\section*{Heine--Abarenkov form factor: limits and scaling}

\textbf{Lecturer.} Let a bare ion have potential $-A$ for $r<R$ and $-Ze^2/r$ for $r>R$, with the same $A$ and $R$ for every angular momentum $l$. I use Gaussian units, so $e^2$ stands for $q_e^2/4\pi\varepsilon_0$ in SI. With one ion per volume $\Omega$, define $v(q)=\Omega^{-1}\int V e^{-i\mathbf q\cdot\mathbf r}\,d^3r$ for $q>0$.

\textbf{Student.} The Coulomb tail makes that integral diverge.

\textbf{Lecturer.} Multiply the tail by $e^{-\mu r}$ and let $\mu\to0^+$ after integrating. The radial integrals become
\begin{equation}
\int_R^\infty \sin qr\,dr\to\frac{\cos qR}{q},\qquad
\int_0^R r\sin qr\,dr=\frac{\sin qR-qR\cos qR}{q^2}.
\end{equation}
With $x=qR$ and $a=AR/(Ze^2)$, this gives
\begin{equation}
v=-\frac{4\pi Ze^2R^2}{\Omega}f,\qquad
f=\frac{\cos x}{x^2}+a\,\frac{\sin x-x\cos x}{x^3}.
\end{equation}

\textbf{Student.} Five parameters, yet two variables?

\textbf{Lecturer.} The ratio $v\Omega/(Ze^2R^2)$ is dimensionless, and $q$, $R$, $A$ and $Ze^2$ form two independent dimensionless groups, $x$ and $a$. At fixed $x$ and $a$, $v$ is proportional to $Z/\Omega$, so neither $Z$ nor $\Omega$ brings a crossover of its own.

\subsection*{Small and large $q$}

\textbf{Student.} At small $q$ the well should drop out.

\textbf{Lecturer.} It drops out of the leading term and enters the correction:
\begin{equation}
f=\frac1{x^2}-\left(\frac12-\frac a3\right)+\left(\frac1{24}-\frac a{30}\right)x^2+O(x^4).
\end{equation}
For $a\ne3/2$ the first two terms are equal in size at $x_s=|1/2-a/3|^{-1/2}$. This is $\sqrt2$ for $a\to0$, $\sqrt6$ for $a=1$, and tends to $\sqrt{3/a}$ for large $a$.

\textbf{Student.} And at large $q$ everything falls as $q^{-3}$?

\textbf{Lecturer.} Regroup the terms:
\begin{equation}
f=(1-a)\frac{\cos x}{x^2}+a\,\frac{\sin x}{x^3}.
\end{equation}
For $a\neq1$ the leading envelope is $q^{-2}$, and the $q^{-3}$ term is its correction. For $a>0$ the two envelopes cross at $x_c=a/|1-a|$. The $q^{-2}$ term carries the potential step at $R$, which is $(a-1)Ze^2/R$.

\subsection*{Shallow and deep wells}

\textbf{Student.} Does the depth move the first zero?

\textbf{Lecturer.} The zero $x_0$ solves $(1-a)x\cos x+a\sin x=0$. Linearising about each limiting root gives
\begin{equation}
x_0\simeq
\begin{cases}
\pi/2+2a/\pi, & a\to0,\\
\pi(1+\delta), & a=1+\delta,\ \delta\to0,\\
x_1-1/(a x_1), & a\to\infty,
\end{cases}
\end{equation}
where $x_1=4.493$ is the first positive root of $\tan x=x$.

Three well depths, $a=0$, $a=1$ and $a=2$, are compared in the plot of $x^2f$ against $x$, where the factor $x^2$ takes out the Coulomb decay. All three curves start from 1, and the first zero moves to larger $x$ as the well deepens. At large $x$ the oscillation dies away only for $a=1$; for the other two depths it persists, with opposite signs.

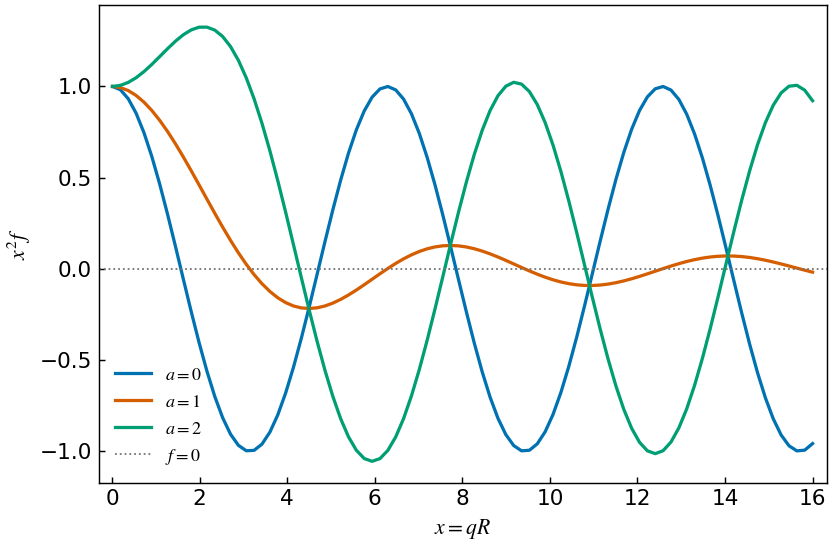

\subsection*{Shaw's radius}

\textbf{Student.} Then $a=1$ is just a convenient choice.

\textbf{Lecturer.} It follows from a stationarity condition. For given $l$ and fixed energy $E$, choose $A_l(E,R)$ so that $L=u'/u$ matches at $R$, where $u$ is $r$ times the radial function. The outer $u$ is a fixed solution in $-Ze^2/r$. On either side
\begin{equation}
L'=-L^2+\frac{l(l+1)}{r^2}+\frac{2m}{\hbar^2}(V-E).
\end{equation}
Inside, $\partial L(R)/\partial A_l=-(2m/\hbar^2)\int_0^R u^2dr/u(R)^2$. Keeping the two sides matched as $R$ moves requires
\begin{equation}
\frac{dA_l}{dR}=\left(\frac{Ze^2}{R}-A_l\right)\frac{u(R)^2}{\int_0^R u^2\,dr}.
\end{equation}
If $u(R)\ne0$, the derivative vanishes exactly when $A_l=Ze^2/R_l$. A second differentiation there gives $-(Ze^2/R_l^2)\,u(R_l)^2/\int_0^{R_l}u^2dr<0$, so $A_l$ has a local maximum.

\textbf{Student.} But each $l$ has its own $R_l$.

\textbf{Lecturer.} Hence the local formula needs a further premise: all $R_l$ equal one $R_s$. Then $a=1$ and
\begin{equation}
v(q)=-\frac{4\pi Ze^2\sin(qR_s)}{\Omega R_s q^3}.
\end{equation}

\textbf{Student.} What if I miss the radius?

\textbf{Lecturer.} Put $R=R_s(1+\delta)$. Since $A$ is stationary, $a=1+\delta+O(\delta^2)$. The zero $q_0=x_0/R$ stays at $\pi/R_s$ to first order, while the $q^{-2}$ tail takes over near $q|R-R_s|=1$.

\subsection*{Numbers}

\textbf{Student.} Show me a metal.

\textbf{Lecturer.} Take an fcc model metal with $R_s=2.0$ bohr, assumed $Z=3$ and assumed $\Omega=110$ bohr$^3$. The well depth is 40.8 eV, and the prefactor $4\pi Ze^2R_s^2/\Omega$ is 37.3 eV. The small-$q$ crossover lies at 1.22 bohr$^{-1}$ and the zero at 1.57 bohr$^{-1}$.

The cube edge is $(4\Omega)^{1/3}$, so the (111) and (200) reciprocal vectors have lengths 1.43 and 1.65 bohr$^{-1}$. They straddle the zero: the bare form factors are $-0.440$ eV and $+0.168$ eV.

\textbf{Student.} So a small radius error could flip a sign?

\textbf{Lecturer.} For an assumed $\delta=0.05$, the first-order estimate $\pi/R_s$ keeps the zero between them. The tail crossover is near 10 bohr$^{-1}$, beyond both vectors.